Early contraction of electron-repulsion integrals by exponent-scaled sums (PRISM)

1. Premises and notation

Atomic units are used, and μ, ν = 1, 2, 3 label the Cartesian directions. For a triple e = (e₁, e₂, e₃) of non-negative integers, |e| is the sum of its entries, and 1_μ is the triple with 1 in place μ and 0 elsewhere. A primitive Gaussian with centre A, exponent a > 0 and powers e is

φ(r; e, a, A) = (r − A)^e exp(−a|r − A|²),

where (r − A)^e is the product of the three factors (r_μ − A_μ)^(e_μ). Four shells are considered, with centres A, B, C, D, exponents a, b, c, d and powers e, f, g, h. Two premises fix their structure.

(i) Each shell has K primitives, which share its centre and its angular momentum.

(ii) Each shell carries n contracted functions. Each of these is a fixed linear combination of all K primitives, with coefficients w_a, w_b, w_c or w_d that include the normalisation of the primitives and are the same for all Cartesian components. A shell of atomic natural orbitals (ANO) is a general contraction of this kind, with coefficients taken from the natural orbitals of the atom.

Square brackets denote primitive integrals and round brackets contracted ones:

[ef|gh] = ∫∫ φ(r; e, a, A) φ(r; f, b, B) |r − r′|⁻¹ φ(r′; g, c, C) φ(r′; h, d, D) d³r d³r′,

(ef|gh) = Σ w_a w_b w_c w_d [ef|gh].   (1)

The sum runs over the K⁴ quartets of primitives, and there is one such sum for each of the n⁴ choices of contracted functions. The pair on A and B is the bra, and the pair on C and D is the ket. The symbols AB = A − B, CD = C − D and BD = B − D denote vectors. By premise (i) they are the same for every term of (1).

2. Pair centres and seed integrals

Put p = a + b, q = c + d, P = (aA + bB)/p and Q = (cC + dD)/q. Completing the square gives

a|r − A|² + b|r − B|² = (ab/p)|AB|² + p|r − P|².

The product of the two bra exponentials is therefore κ_ab exp(−p|r − P|²), with κ_ab = exp(−ab|AB|²/p). The ket gives κ_cd exp(−q|r′ − Q|²) in the same way, with κ_cd = exp(−cd|CD|²/q).

Inserting b = p − a and d = q − c into the definitions of P and Q yields

P − B = (a/p) AB,   Q − D = (c/q) CD.   (2)

Subtraction gives the vector between the two pair centres:

R = P − Q = BD + (a/p) AB − (c/q) CD.   (3)

Each term of (3) is a vector fixed by the geometry, multiplied by a scalar fixed by the exponents.

To evaluate the integral with all powers zero, write

1/|r − r′| = (2/√π) ∫ exp(−τ²|r − r′|²) dτ,   τ from 0 to ∞.

The integrand is positive, so the order of the integrations may be changed. At fixed τ the spatial integral factorises into the three directions. In direction μ the exponent is the negative of

p(r_μ − P_μ)² + q(r′_μ − Q_μ)² + τ²(r_μ − r′_μ)².

The quadratic part of this expression has the determinant Γ = (p + τ²)(q + τ²) − τ⁴ = pq + (p + q)τ², and its minimum is pqτ²R_μ²/Γ. The two-dimensional Gaussian integral is thus (π/√Γ) exp(−pqτ²R_μ²/Γ), and the three directions together give

[00|00] = κ_ab κ_cd (2/√π) π³ ∫ Γ^(−3/2) exp(−pqτ²|R|²/Γ) dτ.

Define ρ = pq/(p + q), so that Γ = (p + q)(ρ + τ²), and substitute ξ² = τ²/(ρ + τ²). Then ξ runs from 0 to 1, Γ = pq/(1 − ξ²) and dτ = √ρ (1 − ξ²)^(−3/2) dξ. The powers of 1 − ξ² cancel and the exponent becomes −ρ|R|²ξ², which leaves

[00|00] = U F₀(ρ|R|²),   U = 2π^(5/2) κ_ab κ_cd / (pq √(p + q)).   (4)

Here Fₘ(T) = ∫ ξ²ᵐ exp(−Tξ²) dξ, taken from 0 to 1, is the Boys function. The seed integrals are defined, with the sign included, as

[0]ₘ = U (−2ρ)ᵐ Fₘ(ρ|R|²),   m = 0, 1, 2, …   (5)

3. Recurrences for the primitives

For a triple v, let [v]ₘ be the derivative of [0]ₘ of order v_μ with respect to each R_μ, taken at fixed U and ρ. Differentiation under the integral sign gives dFₘ/dT = −Fₘ₊₁. Since the derivative of ρ|R|² with respect to R_μ is 2ρR_μ, it follows that

∂[0]ₘ/∂R_μ = R_μ [0]ₘ₊₁.

Now apply the derivative of order v to both sides. The factor R_μ is linear, so Leibniz's rule leaves two terms: one in which this factor is not differentiated, and one, occurring v_μ times, in which it is differentiated once. This is the Hermite recurrence

[v + 1_μ]ₘ = R_μ [v]ₘ₊₁ + v_μ [v − 1_μ]ₘ₊₁.   (6)

Here and below, a term with a negative entry in a triple is absent, because its coefficient vanishes.

To connect the [v]ₘ with Cartesian functions, define the Hermite Gaussian Λ_t(r) as the derivative of exp(−p|r − P|²) of order t with respect to P. Define Λ_u(r′) likewise from exp(−q|r′ − Q|²) and Q. Introduce the mixed integrals

⟨f,t|h,u⟩ = κ_ab κ_cd ∫∫ (r − B)^f Λ_t(r) |r − r′|⁻¹ (r′ − D)^h Λ_u(r′) d³r d³r′.

For t = u = 0 these are the Cartesian integrals [0f|0h]. For f = h = 0 the derivatives may be taken outside the integral, since the integrand decays as a Gaussian. They then act on (4), with P and Q treated as independent parameters and the κ held fixed. Because (4) depends on P and Q through R = P − Q, a derivative with respect to P is one with respect to R, and a derivative with respect to Q is its negative. Hence

⟨0,t|0,u⟩ = (−1)^|u| [t + u]₀.   (7)

Next, start from ∂Λ₀/∂P_μ = 2p(r_μ − P_μ)Λ₀ and take the derivative of order t with respect to P. Leibniz's rule gives

Λ_(t+1_μ) = 2p(r_μ − P_μ) Λ_t − 2p t_μ Λ_(t−1_μ).

Solve this for (r_μ − P_μ)Λ_t, and add (P_μ − B_μ)Λ_t, taking P − B from (2). Under the integral the result is the bra transformation, written here with the unchanged ket suppressed:

⟨f + 1_μ, t| = (1/2p) ⟨f, t + 1_μ| + t_μ ⟨f, t − 1_μ| + (a/p) AB_μ ⟨f, t|.   (8)

The same steps give the ket transformation:

|h + 1_μ, u⟩ = (1/2q) |h, u + 1_μ⟩ + u_μ |h, u − 1_μ⟩ + (c/q) CD_μ |h, u⟩.   (9)

The factors 1/2p and 1/2q mean 1/(2p) and 1/(2q).

Finally, r_μ − A_μ = (r_μ − B_μ) − AB_μ moves angular momentum from B to A, and the corresponding identity moves it from D to C. These identities contain no exponent, so they pass through the sum (1) unchanged and give the transfer relations

(e + 1_μ, f|gh) = (e, f + 1_μ|gh) − AB_μ (ef|gh),
(ef|g + 1_μ, h) = (ef|g, h + 1_μ) − CD_μ (ef|gh).   (10)

4. Contraction before the recurrences

The coefficients R_μ, 1/p, a/p, 1/q and c/q in (6), (8) and (9) vary from one quartet to the next, so they cannot be taken outside the sum (1). By (3), however, each of them is a linear combination of monomials aⁱ p⁻ʲ cᵏ q⁻ˡ whose coefficients are common to all quartets. The monomials can therefore be kept inside the sum as weights. Define the exponent-scaled contracted integrals

Sₘ(v; i,j,k,l) = Σ w_a w_b w_c w_d aⁱ p⁻ʲ cᵏ q⁻ˡ [v]ₘ,

G(f,t|h,u; i,j,k,l) = Σ w_a w_b w_c w_d aⁱ p⁻ʲ cᵏ q⁻ˡ ⟨f,t|h,u⟩.   (11)

The quadruple (i,j,k,l) is called the label. A factor under the sum now amounts to a shift of the label:

a/p raises i and j by one;
1/p raises j by one;
c/q raises k and l by one;
1/q raises l by one.

Insert (3) into (6), multiply by w_a w_b w_c w_d aⁱ p⁻ʲ cᵏ q⁻ˡ and sum over the quartets. The components of BD, AB and CD come outside the sum, and the shift rules give

Sₘ(v + 1_μ; i,j,k,l) = BD_μ Sₘ₊₁(v; i,j,k,l)
   + AB_μ Sₘ₊₁(v; i+1,j+1,k,l)
   − CD_μ Sₘ₊₁(v; i,j,k+1,l+1)
   + v_μ Sₘ₊₁(v − 1_μ; i,j,k,l).   (12)

The same weighted sum turns (7) into

G(0,t|0,u; i,j,k,l) = (−1)^|u| S₀(t + u; i,j,k,l).   (13)

With unchanged arguments suppressed, it turns (8) and (9) into

G(f + 1_μ, t; i,j) = ½ G(f, t + 1_μ; i,j+1) + t_μ G(f, t − 1_μ; i,j) + AB_μ G(f, t; i+1,j+1),   (14)

G(h + 1_μ, u; k,l) = ½ G(h, u + 1_μ; k,l+1) + u_μ G(h, u − 1_μ; k,l) + CD_μ G(h, u; k+1,l+1).   (15)

The label (0,0,0,0) has weight one, so the integrals needed in (10) are

(0f|0h) = G(f,0|h,0; 0,0,0,0).

No exponent appears in any coefficient of (12)–(15).

It remains to show that finitely many scaled seeds Sₘ(0; i,j,k,l) suffice. For the target (ef|gh) put L₁ = |e| + |f|, L₂ = |g| + |h| and L = L₁ + L₂. The transfer relations reduce it to integrals with total power at most L₁ on B and at most L₂ on D.

Each use of (14) lowers the power on B by one and raises |t| by at most one. It raises j by at most one, and raises i only together with j. At most L₁ uses remove the power on B, and at most L₂ uses of (15) remove that on D. Equation (13) is then reached with |v| ≤ L. Each use of (12) lowers |v| by at least one, raises m by one, and raises at most one of the pairs (i,j) and (k,l) by one in both entries. The reduction therefore ends on seeds with

0 ≤ m ≤ L,   0 ≤ i ≤ j ≤ L₁ + L,   0 ≤ k ≤ l ≤ L₂ + L.   (16)

This set is finite and does not depend on K. The recurrences thus close on the scaled integrals, and the whole contraction may be carried out before any of them is applied.

Each weight is a bra factor times a ket factor, so the scaled seeds can be formed in two stages:

Hₘ(a,b; k,l) = Σ over c,d of (w_c w_d cᵏ q⁻ˡ) [0]ₘ,

Sₘ(0; i,j,k,l) = Σ over a,b of (w_a w_b aⁱ p⁻ʲ) Hₘ(a,b; k,l).   (17)

These are the ket contraction and the bra contraction. The argument that led to (12)–(15) also applies to the ket sum alone. One then writes R = (P − D) − (c/q) CD, keeps the label (k,l), and leaves the bra exponents in the coefficients. Each contraction may consequently be placed before, between or after the recurrences. A choice of these two positions is a path of the PRISM scheme. Every path gives the same integrals (1), because each is a rearrangement of the same finite sums.

5. The cost of a path

The cost is defined by four further premises.

(iii) A linear combination costs one unit per term. The geometry is general, so no term is dropped because a vector component vanishes.

(iv) Coefficients and weights, including the sign in (7) and (13), are taken as tabulated and are not charged.

(v) Forming R and the seeds (5) costs x₀ units per primitive quartet, on every path.

(vi) Contraction proceeds pair by pair, first the ket and then the bra, and the transfer relations come last.

For a given path and a given choice of the direction μ in each recurrence step, let M₀, M₁ and M₂ be the numbers of recurrence terms that stand before, between and after the two contractions. Let N₁ and N₂ be the numbers of distinct quantities produced by the ket and bra contractions for one choice of contracted functions. These five numbers do not depend on K or n, since neither the recurrences nor the bounds (16) involve them.

A step before the ket contraction is repeated for K⁴ primitive quartets. The ket contraction forms each of its N₁ quantities as a sum of K² terms, for K² primitive bra pairs and n² contracted ket pairs, and so costs N₁n²K⁴. A step between the contractions is repeated n²K² times. The bra contraction forms each of its N₂ quantities as a sum of K² terms for n⁴ contracted quartets, and so costs N₂n⁴K². A step after it is repeated n⁴ times. The total cost is

W = xK⁴ + yK² + z,   (18)

with

x = x₀ + M₀ + N₁n²,   y = M₁n² + N₂n⁴,   z = M₂n⁴.

Take two paths, and let Δx, Δy and Δz be the coefficients of the first minus those of the second. With K treated as a continuous variable, their costs are equal when

Δx (K²)² + Δy K² + Δz = 0.   (19)

For Δx ≠ 0 this is a quadratic in K², so the two paths cross at most twice, and the path with the smaller x is the cheaper for sufficiently large K. The seed cost x₀ cancels from (19) by premise (v).

If Δx > 0 and Δz < 0, the discriminant is positive and the product Δz/Δx of the roots is negative. There is then one positive root,

K×² = [−Δy + √(Δy² − 4 Δx Δz)] / (2Δx).   (20)

The first path is the cheaper for K < K×, and the second for K > K×.

6. The coefficients for the class (sp|sp)

In this class the shells on A and C are of s type and those on B and D are of p type. For each choice of contracted functions there are nine integrals I_μν = (0, 1_μ|0, 1_ν), and no transfer relation is needed.

The late path applies all recurrences to primitives. By (6), the three [1_μ]₀ and the three [1_μ]₁ take one term each. The six distinct [1_μ + 1_ν]₀ take one term each, and the three with μ = ν take a second. The Hermite recurrence thus has 3 + 3 + 6 + 3 = 15 terms.

The bra transformation (8) forms the twelve integrals ⟨1_μ,0|0,u⟩ with u = 0 or 1_ν, at two terms each. The ket transformation (9) forms the nine final integrals, also at two terms each. Hence

M₀ = M_L = 15 + 24 + 18 = 57.

Nine quantities pass through each contraction, so N₁ = N₂ = 9 and M₁ = M₂ = 0. The cost is

W_L = (x₀ + M_L + 9n²) K⁴ + 9n⁴ K².   (21)

The early path contracts first. Applying (15), (14) and (13) in turn gives

I_μν = −¼ S₀(1_μ + 1_ν; 0,1,0,1)
   + ½ CD_ν S₀(1_μ; 0,1,1,1)
   − ½ AB_μ S₀(1_ν; 1,1,0,1)
   + AB_μ CD_ν S₀(0; 1,1,1,1).   (22)

The last term is already a seed. By (12), each of the two middle terms requires three seeds with m = 1. The first term requires S₁(1_ν) with the labels (0,1,0,1), (1,2,0,1) and (0,1,1,2), and for μ = ν also the seed S₁(0; 0,1,0,1). One more use of (12) reduces these S₁(1_ν) to seeds with m = 2, of which six are distinct. The labels of all the required seeds are:

m = 0: (1,1,1,1).

m = 1: (0,1,1,1), (1,2,1,1), (0,1,2,2), (1,1,0,1), (2,2,0,1), (1,1,1,2), (0,1,0,1).

m = 2: (0,1,0,1), (1,2,0,1), (0,1,1,2), (2,3,0,1), (1,2,1,2), (0,1,2,3).

Their number is N₂ = 1 + 7 + 6 = 14. Seeds with the same m and the same (k,l) share one ket sum in (17). The distinct ket labels are (1,1) for m = 0; (0,1), (1,1), (1,2) and (2,2) for m = 1; and (0,1), (1,2) and (2,3) for m = 2. Therefore N₁ = 1 + 4 + 3 = 8.

In the recurrence (12), the nine S₁(1_ν) and the six S₀ of first order take three terms each. The six S₀ of second order take three terms each, and the three with μ = ν take a fourth. The transformations (14) and (15) again form twelve and nine quantities at two terms each. Hence

M₂ = M_E = 27 + 18 + 21 + 24 + 18 = 108.

With M₀ = M₁ = 0, the cost is

W_E = (x₀ + 8n²) K⁴ + 14n⁴ K² + M_E n⁴.   (23)

Subtracting (23) from (21) gives

W_L − W_E = (M_L + n²) K⁴ − 5n⁴ K² − M_E n⁴.   (24)

Here Δx > 0 and Δz < 0, so (20) applies. Early contraction is the cheaper of the two paths when K² exceeds

K×² = n² [5n² + √(25n⁴ + 4M_E(M_L + n²))] / [2(M_L + n²)].   (25)

After division by n⁴, the difference (24) reads (M_L/n⁴ + 1/n²)K⁴ − 5K² − M_E, which decreases with n at fixed K. The crossing therefore moves to larger K as more contracted functions share the primitives. Solving (24) as a quadratic in n² shows that, at given K, the early path is the cheaper for n < n×, where

n×² = K² [K² + √(K⁴ + 4M_L(5K² + M_E))] / [2(5K² + M_E)].   (26)

7. Illustration: model ANO shells on iron

Take four Fe atoms at general positions, with an s shell on the atoms at A and C and a p shell on those at B and D. The shells are a model of an ANO set, each with an assumed K = 14 primitives and an assumed n = 3 contracted functions. The seed cost is assumed to be x₀ = 50 units. The counts involve neither the values of the exponents nor those of the contraction coefficients, and the results are those of this model under premises (i)–(vi).

The block contains 9n⁴ = 729 contracted integrals. Equations (21) and (23) become

W_L = 188 K⁴ + 729 K²,

W_E = 122 K⁴ + 1134 K² + 8748.

The two costs are equal when

66 K⁴ − 405 K² − 8748 = 0.

By (25) the positive root is K×² = 14.98, or K× = 3.87. The early path is thus the cheaper from K = 4 onwards. At K = 14 the costs, in units, divide as follows.

| Step | Late path | Early path |
|---|---|---|
| Seeds | 1.92 × 10⁶ | 1.92 × 10⁶ |
| Ket contraction | 3.11 × 10⁶ | 2.77 × 10⁶ |
| Bra contraction | 1.43 × 10⁵ | 2.22 × 10⁵ |
| Recurrences | 2.19 × 10⁶ | 8748 |
| Total | 7.37 × 10⁶ | 4.92 × 10⁶ |

Moving the recurrences behind the contraction divides their cost by 250. The bra contraction becomes dearer, because it forms 14 scaled seeds in place of nine integrals, while the ket contraction becomes cheaper, because it forms eight sums in place of nine. The ratio of the totals is W_L/W_E = 1.50, and as K grows at fixed n it tends to the ratio of the two coefficients x, which is 1.54. Equation (26) gives n× = 8.12, so with 14 primitives per shell the early path remains the cheaper of the two for up to 8 contracted functions per shell.

The comparison of the costs (21) and (23) extends to other shell sizes in the figure, which shows W_L/W_E against K for n = 1, 3, 5 and 8 at x₀ = 50. The early path is the cheaper where a curve lies above one, which for n = 3 is beyond K× = 3.87. As more contracted functions share the primitives, the crossing moves to larger K, as (25) requires, and the ratio approached at large K becomes smaller.

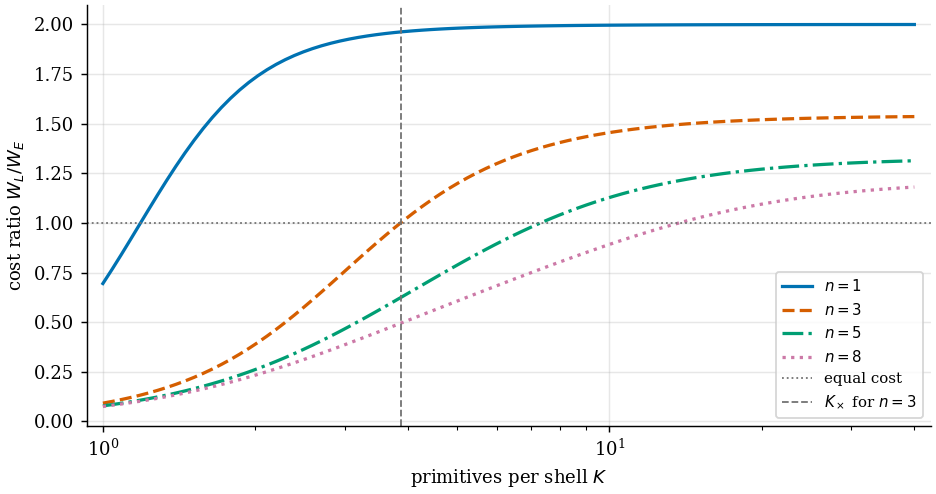

